# Diffusion to a spherical-cap microelectrode: a wrong edge law and the Mehler–Fock solution

## Problem

A metal cap of base radius $R$ rests on the insulating plane $z=0$. Its contact angle $\theta$ is measured through the metal, with $0<\theta<\pi$; the limit $\theta\to0$ is a disc. The cap belongs to a sphere of radius $a=R/\sin\theta$ centred at $z=-R\cot\theta$.

A solute of constant diffusivity $D$ exchanges $n$ electrons per molecule at the metal. Transport is steady diffusion, without migration or convection. The concentration is $c_\infty$ far away and $c_s$ on the cap, with $c_s=0$ at the limiting current. Then $u=(c_\infty-c)/(c_\infty-c_s)$ obeys

$$\nabla^2u=0,\qquad u=1\ \text{on the cap},\qquad \partial_zu=0\ \text{on the plane},\qquad u\to0\ \text{at infinity}.$$

Currents are counted as magnitudes. With $F$ the Faraday constant and $\partial_\perp$ the normal derivative into the electrolyte, the current density is

$$j=-j_0R\,\partial_\perp u,\qquad j_0=\frac{nFD(c_\infty-c_s)}{R}.$$

Wanted: the total current $I$, and $j$ at a small straight-line distance $s$ from the rim of an overhanging cap, $\theta>\pi/2$.

## The wrong attempt

**This attempt is wrong, and so is its conclusion.**

1. For $s\ll R$ the problem is planar. Take polar coordinates $(s,\varphi)$ about the rim, with $\varphi=0$ on the insulator. The harmonic function $1-u\propto s^\nu\cos\nu\varphi$ carries no flux through $\varphi=0$.
2. The metal meets the plane at the contact angle, so it lies at $\varphi=\theta$. The lowest root of $\cos\nu\theta=0$ is $\nu=\pi/(2\theta)$.
3. The gradient scales as $s^{\nu-1}$, so

$$j\propto s^{\pi/(2\theta)-1}\qquad\textbf{(wrong)}.$$

Wrong conclusion: the current density diverges at the rim for every $\theta>\pi/2$, and as $s^{-1/3}$ for $\theta=3\pi/4$.

## The symptom

For $\theta\ge\pi/2$ the current density has a finite upper bound.

Reflect the cap in the plane. The even extension of $u$ is harmonic outside the doubled body and equals 1 on its surface. Since the sphere's centre has $z\ge0$, the doubled body contains the whole sphere.

Let $\rho_+$ be the distance from that centre. The function $v=a/\rho_+$ is harmonic outside the body, vanishes at infinity and satisfies $v\le1$ on the surface. The maximum principle gives $u\ge v$. On the cap $u=v=1$, so $u$ falls off no faster than $v$ along the normal:

$$j\le \frac{j_0R}{a}=j_0\sin\theta\qquad(\theta\ge\pi/2).\tag{1}$$

A divergent edge law violates (1) close enough to the rim, whatever its nonzero amplitude.

## The faulty line

Line 2 is at fault. The angle $\varphi$ sweeps through the electrolyte, whereas $\theta$ is measured through the metal. The metal therefore lies at

$$\varphi=\gamma\equiv\pi-\theta,\qquad\text{so that}\qquad \nu=\frac{\pi}{2\gamma}.$$

An overhanging cap leaves an acute wedge of electrolyte, with $\nu>1$. A check on the hemisphere misses the slip, because there $\gamma=\theta$.

## The mended derivation

### Solution in toroidal coordinates

With $r$ the distance from the axis, set

$$r=\frac{2R\sinh\alpha}{w^2},\qquad z=\frac{2R\sin\beta}{w^2},\qquad w=\sqrt{2(\cosh\alpha-\cos\beta)}.$$

The scale factor of both $\alpha$ and $\beta$ is $2R/w^2$. The insulator is $\beta=0$, the cap is $\beta=\gamma$, and the rim is $\alpha\to\infty$. Infinity is $\alpha,\beta\to0$.

Write $P_x$ for the Legendre function $P_{-1/2+ix}(\cosh\alpha)$. The separated solutions $w\cosh(\beta x)P_x$ are harmonic, regular on the axis and free of flux through $\beta=0$. The Mehler–Fock expansion of $1/w$ is

$$\frac1w=\int_0^\infty\frac{\cosh[(\pi-\beta)x]}{\cosh\pi x}\,P_x\,dx,\qquad 0<\beta<2\pi.\tag{2}$$

Matching a superposition of separated solutions to (2) at $\beta=\gamma$ imposes $u=1$ on the cap:

$$u=w\int_0^\infty\frac{\cosh\theta x\,\cosh\beta x}{\cosh\pi x\,\cosh\gamma x}\,P_x\,dx.\tag{3}$$

### Total current

At a large distance $\rho$ from the origin, $w\simeq2R/\rho$ and $P_x\to1$. Hence $u\simeq gR/(2\rho)$, with $g$ defined below. The flux through a large hemisphere gives

$$I=\pi R\,nFD(c_\infty-c_s)\,g,\qquad g=4\int_0^\infty\frac{\cosh\theta x\,dx}{\cosh\pi x\,\cosh\gamma x}.\tag{4}$$

Expanding $\sinh\pi x=\sinh(\theta x+\gamma x)$ splits the integrand:

$$\frac{\cosh\theta x}{\cosh\pi x\cosh\gamma x}=\frac{\sinh2\theta x}{\sinh2\pi x}+\frac{1+\cosh2\theta x}{\sinh2\pi x}\tanh\gamma x.$$

The first term integrates to $\tfrac14\tan(\theta/2)$, so

$$g=\frac{\sin\theta}{1+\cos\theta}+4\int_0^\infty\frac{1+\cosh2\theta x}{\sinh2\pi x}\tanh[(\pi-\theta)x]\,dx.$$

The integrand of (4) is $\operatorname{sech}^2\pi x$ for the disc and $\operatorname{sech}\pi x$ for the hemisphere. Thus $g(0)=4/\pi$ and $g(\pi/2)=2$.

### Local current density

Multiply (2) by $w$ and subtract (3). For $0<\beta\le\gamma$,

$$1-u=w\int_0^\infty\tanh\pi x\,\frac{\sinh[(\gamma-\beta)x]}{\cosh\gamma x}\,P_x\,dx.$$

On the cap $-\partial_\perp=(w^2/2R)\,\partial_\beta$. With $w$ now taken at $\beta=\gamma$,

$$\frac{j}{j_0}=\frac{w^3}{2}\int_0^\infty\frac{x\tanh\pi x}{\cosh\gamma x}\,P_x\,dx.\tag{5}$$

Legendre functions of the second kind, of argument $\cosh\alpha$, satisfy $i\pi\tanh(\pi x)P_x=Q_{-1/2-ix}-Q_{-1/2+ix}$. The integral in (5) becomes

$$\frac1{i\pi}\int_{-\infty}^{\infty}\frac{x\,Q_{-1/2-ix}}{\cosh\gamma x}\,dx.$$

For $\alpha>0$, $Q_{-1/2-ix}$ is analytic and decays in the upper half-plane. Close the contour there. The poles are the zeros of $\cosh\gamma x$, at $x=i\nu_k$ with $\nu_k=(2k+1)\pi/(2\gamma)$:

$$\frac{j}{j_0}=\frac{w^3}{\gamma}\sum_{k=0}^\infty(-1)^k\,\nu_k\,Q_{\nu_k-1/2}(\cosh\alpha).$$

At the rim $w^3\simeq e^{3\alpha/2}$, $s=2Re^{-\alpha/2}/w\simeq2Re^{-\alpha}$, and

$$Q_{\nu-1/2}(\cosh\alpha)\simeq\sqrt\pi\,\frac{\Gamma(\nu+\frac12)}{\Gamma(\nu+1)}\,e^{-(\nu+1/2)\alpha}.$$

The term $k=0$ dominates, and $\nu_0$ is the mended wedge exponent $\nu=\pi/(2\gamma)$:

$$\frac{j}{j_0}\simeq\frac{\sqrt\pi\,\Gamma(\nu+\frac12)}{\gamma\,\Gamma(\nu)}\left(\frac{s}{2R}\right)^{-\lambda},\qquad \lambda=1-\nu=\frac{\pi-2\theta}{2\pi-2\theta}.\tag{6}$$

For $\theta\ne\pi/2$, $|R-r|\simeq s|\cos\theta|$, so the same power holds in $|R-r|$. There are three cases:

- $\theta<\pi/2$: $0<\lambda\le\tfrac12$, an integrable divergence.
- $\theta=\pi/2$: $\lambda=0$, and the rim value is $j_0$.
- $\theta>\pi/2$: $\lambda<0$, and **the current density vanishes at the rim**, in agreement with (1).

## Size of the error

Take $\theta=3\pi/4$. Then $a=\sqrt2R$, $\nu=2$, and (6) reads $j\simeq3j_0s/(2R)$.

At this angle the method of images gives a closed form. Let $\rho_\pm$ be the distances from the axial points $z=\pm R$. On the cap $\rho_+=a$ and $\rho_-=\sqrt2\rho$, so

$$u=\frac a{\rho_+}+\frac a{\rho_-}-\frac R\rho$$

meets all the boundary conditions. Its far field gives $g=4\sqrt2-2$, as does (4). Its normal derivative gives

$$j=\frac{j_0}{\sqrt2}\left[1-\left(1+\frac{2z}{R}\right)^{-3/2}\right],\qquad z=s\sin\left(\frac\pi4+\arcsin\frac{s}{2a}\right).\tag{7}$$

Consider a model electrode with $R$ = 10 µm, $c_\infty$ = 1 mol/m³, $c_s=0$, $n$ = 1 and an assumed $D$ = 10⁻⁹ m²/s. Then $g$ = 3.66 and the limiting current is $I$ = 11.1 nA. The bound (1) is 6.82 A/m².

The wrong attempt leaves its amplitude open. Give it the correct value at $s_0$ = 1000 nm, so that $j_{\rm wrong}=j(s_0)\,(s/s_0)^{-1/3}$.

| $s$ (nm) | $j_{\rm wrong}$ (A/m²) | $j$ from (7) (A/m²) | Edge law (6) (A/m²) | $j_{\rm wrong}/j$ |
|---|---|---|---|---|
| 1000 | 1.26 | 1.26 | 1.45 | 1 |
| 100 | 2.72 | 0.143 | 0.145 | 19.1 |
| 10 | 5.87 | 0.0145 | 0.0145 | 406 |

The ratio grows as $s^{-4/3}$ towards the rim. The wrong law exceeds the bound (1) for $s$ below 6.36 nm.

Integrate both laws over the band within 100 nm of the rim, using the area element $2\pi a\,dz$. The wrong law assigns this band 25.7 pA, while (7) gives 0.453 pA: an overestimate by a factor of 57. The total current (4) follows from the far field without the edge exponent. By (7), $j$ rises monotonically from zero at the rim to 6.34 A/m² at the apex.

Compared with the exact current density (7), the wrong law runs the opposite way, as the logarithmic plot against $s$ shows for the model electrode with $\theta=3\pi/4$ and $R$ = 10 µm. Although matched to (7) at $s_0$ = 1000 nm, it climbs through the bound (1) towards the rim, while the exact curve stays below the bound everywhere. The edge law (6) merges with (7) for $s\ll R$ and overestimates it farther out, where $j$ levels off.

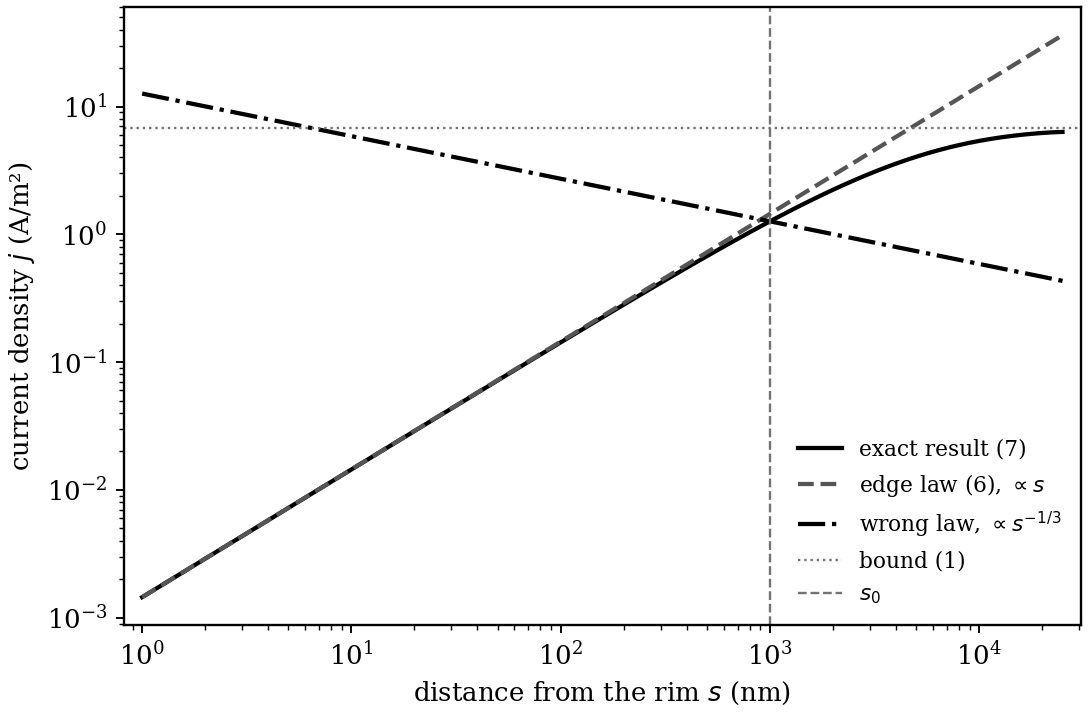

